# Carrier loss from gold in n-type silicon

A deep acceptor added for lifetime control also changes the equilibrium electron density. Each acceptor that holds an extra electron removes that electron from the conduction band. This problem calculates the loss for a model of gold in phosphorus-doped silicon.

## Problem

A uniform silicon layer contains $N_D$ = 10¹⁵ cm$^{-3}$ of phosphorus and is held at $T$ = 400 K in thermal equilibrium. Electrically active gold is present at a concentration $N_t$.

The model rests on these premises:

- Every phosphorus donor is ionized.
- Each gold atom is either neutral or singly negative. The level $E_t$ between these two charge states lies at an assumed depth $E_c-E_t$ = 0.55 eV below the conduction band edge $E_c$.
- The neutral state has degeneracy $g_0$ and the negative state $g_-$, with an assumed ratio $g=g_0/g_-$ = 2.
- The conduction band is parabolic, with an assumed density-of-states mass $m_d$ = 1.1 $m_e$ that includes all equivalent valleys.
- Holes are left out of the charge balance. For a check of this step, the valence band gets the same assumed mass, and the gap is assumed to be $E_g$ = 1.1 eV at the stated temperature.

Tasks:

1. Derive the equation for the electron density $n$.
2. Find $n$ and the fractional carrier loss for $N_t$ = 5 × 10¹⁴, 10¹⁵ and 2 × 10¹⁵ cm$^{-3}$.
3. Find the highest gold concentration that keeps the fractional carrier loss at or below 0.2.
4. Check the neglect of holes for the three cases of task 2.

## Solution

### Step 1: Occupation of the gold level

Let $E_F$ be the Fermi level. The statistical weights of the neutral and the negative state are $g_0$ and $g_-e^{-(E_t-E_F)/k_BT}$. The fraction of gold atoms in the negative state is therefore

$$
f=\frac{g_-e^{-(E_t-E_F)/k_BT}}{g_0+g_-e^{-(E_t-E_F)/k_BT}}
=\frac{1}{1+g\,e^{(E_t-E_F)/k_BT}} .
$$

For a Fermi level several $k_BT$ below $E_c$, Boltzmann statistics give

$$
n=N_c\,e^{-(E_c-E_F)/k_BT},\qquad
N_c=2\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2}.
$$

The prefactor $N_c$ is the integral of the parabolic density of states, with both spins counted, times the Boltzmann factor measured from $E_c$.

Solving the first relation for $e^{-E_F/k_BT}$ and inserting it into $f$ yields

$$
f=\frac{n}{n+n_1},\qquad
n_1=g\,N_c\,e^{-(E_c-E_t)/k_BT}.
$$

Thus $n_1$ is the electron density that would exist with the Fermi level at $E_t$, multiplied by the degeneracy ratio $g$. The level is half occupied when $n=n_1$.

### Step 2: Charge balance

The positive charge sits on the donors. The negative charge consists of free electrons and occupied gold acceptors:

$$
n+N_t\,\frac{n}{n+n_1}=N_D .
$$

Multiplication by $n+n_1$ and collection of terms give

$$
n^2+(N_t+n_1-N_D)\,n-N_Dn_1=0 .
$$

The product of the two roots is $-N_Dn_1<0$, so exactly one root is positive. With $B=N_t+n_1-N_D$ it is

$$
n=\frac{-B+\sqrt{B^2+4N_Dn_1}}{2}
=\frac{2N_Dn_1}{B+\sqrt{B^2+4N_Dn_1}} .
$$

The second form avoids the subtraction of two nearly equal numbers when $B$ is positive and $B^2$ is much larger than $4N_Dn_1$.

### Step 3: Densities that enter the formula

The thermal energy is $k_BT$ = 0.0345 eV. The band and trap densities follow:

- $N_c$ = 4.46 × 10¹⁹ cm$^{-3}$
- $n_1$ = 1.05 × 10¹³ cm$^{-3}$

The charge balance requires $n<N_D$, so $e^{-(E_c-E_F)/k_BT}=n/N_c$ stays below $N_D/N_c$ = 2.2 × 10⁻⁵. Replacing the Fermi function by the Boltzmann factor changes the occupation of any conduction state by a relative amount smaller than this number.

### Step 4: Electron density and carrier loss

For the highest gold concentration, $N_t$ = 2 × 10¹⁵ cm$^{-3}$, the intermediate values are

- $B$ = 1.010 × 10¹⁵ cm$^{-3}$
- $\sqrt{B^2+4N_Dn_1}$ = 1.031 × 10¹⁵ cm$^{-3}$

The second form of the root then gives $n$ = 1.03 × 10¹³ cm$^{-3}$. The other two cases follow in the same way. The fractional loss is $1-n/N_D$, and the Fermi level follows from $E_c-E_F=k_BT\ln(N_c/n)$.

| $N_t$ (cm$^{-3}$) | $n$ (cm$^{-3}$) | Loss (%) | $f$ | $E_c-E_F$ (eV) |
|---|---|---|---|---|
| 5 × 10¹⁴ | 5.10 × 10¹⁴ | 49.0 | 0.980 | 0.392 |
| 10¹⁵ | 9.73 × 10¹³ | 90.3 | 0.903 | 0.449 |
| 2 × 10¹⁵ | 1.03 × 10¹³ | 99.0 | 0.495 | 0.527 |

In the second row the gold and phosphorus concentrations are equal. Full occupation of the gold level would leave $N_D-N_t=0$ free electrons. The quadratic instead gives a finite density, because a fraction $1-f$ of the gold atoms remains neutral.

In the third row there are twice as many acceptors as donor electrons. The charge balance then requires $f=(N_D-n)/N_t$, which is below one half. The Fermi level has moved down toward the gold level.

The electron density $n$ is plotted on a logarithmic scale against the gold concentration $N_t$, with $N_D$ = 10¹⁵ cm$^{-3}$, $T$ = 400 K, $E_c-E_t$ = 0.55 eV, $g$ = 2 and $m_d$ = 1.1 $m_e$ held fixed. On this scale the curve falls most steeply near $N_t=N_D$. It reaches $n_1$, where half of the gold atoms are negative, just below $N_t=2N_D$.

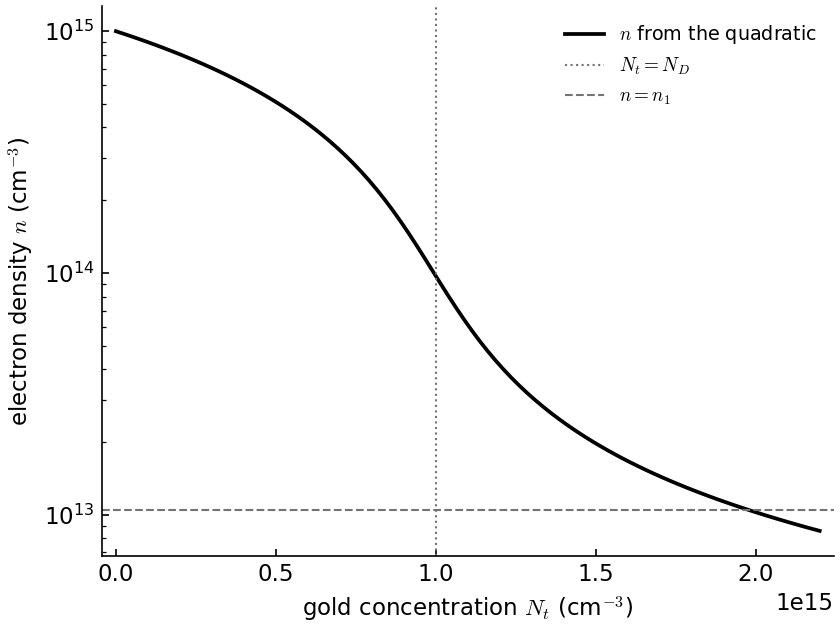

### Step 5: Gold limit for a permitted loss

Let $L$ be the permitted fractional loss, so that $n=(1-L)N_D$ at the limit. The charge balance solved for the gold concentration reads

$$
N_t=(N_D-n)\left(1+\frac{n_1}{n}\right)
=L\,N_D\left[1+\frac{n_1}{(1-L)N_D}\right].
$$

For $0<n<N_D$ both factors in the first form are positive and fall as $n$ rises. A larger $N_t$ therefore means a smaller $n$, and the value at the permitted loss is an upper limit. For $L$ = 0.2 it is

$N_{t,\max}$ = 2.026 × 10¹⁴ cm$^{-3}$.

The bracket exceeds 1 by 0.013. This excess accounts for the gold atoms that stay neutral at the limit.

### Step 6: Check on the neglected holes

With equal band masses, the mass-action law gives the hole density

$$
p=\frac{n_i^2}{n},\qquad n_i=N_c\,e^{-E_g/2k_BT},
$$

where $n_i$ = 5.24 × 10¹² cm$^{-3}$. The charge balance with holes is

$$
n+N_t\frac{n}{n+n_1}=N_D+\frac{n_i^2}{n}.
$$

A numerical solution of this equation raises $n$ by the following amounts relative to the quadratic:

- 0.010 % for $N_t$ = 5 × 10¹⁴ cm$^{-3}$
- 0.15 % for $N_t$ = 10¹⁵ cm$^{-3}$
- 0.52 % for $N_t$ = 2 × 10¹⁵ cm$^{-3}$

All three shifts are below 1 %, so the quadratic meets that tolerance for the three cases in this model.

## Answer

The electron density is the positive root of

$$
n^2+(N_t+n_1-N_D)n-N_Dn_1=0,\qquad n_1=gN_ce^{-(E_c-E_t)/k_BT}.
$$

For the assumed level and masses at 400 K, the three gold concentrations leave 5.10 × 10¹⁴, 9.73 × 10¹³ and 1.03 × 10¹³ cm$^{-3}$ of free electrons. A fractional loss of at most 0.2 requires an active gold concentration of at most 2.026 × 10¹⁴ cm$^{-3}$.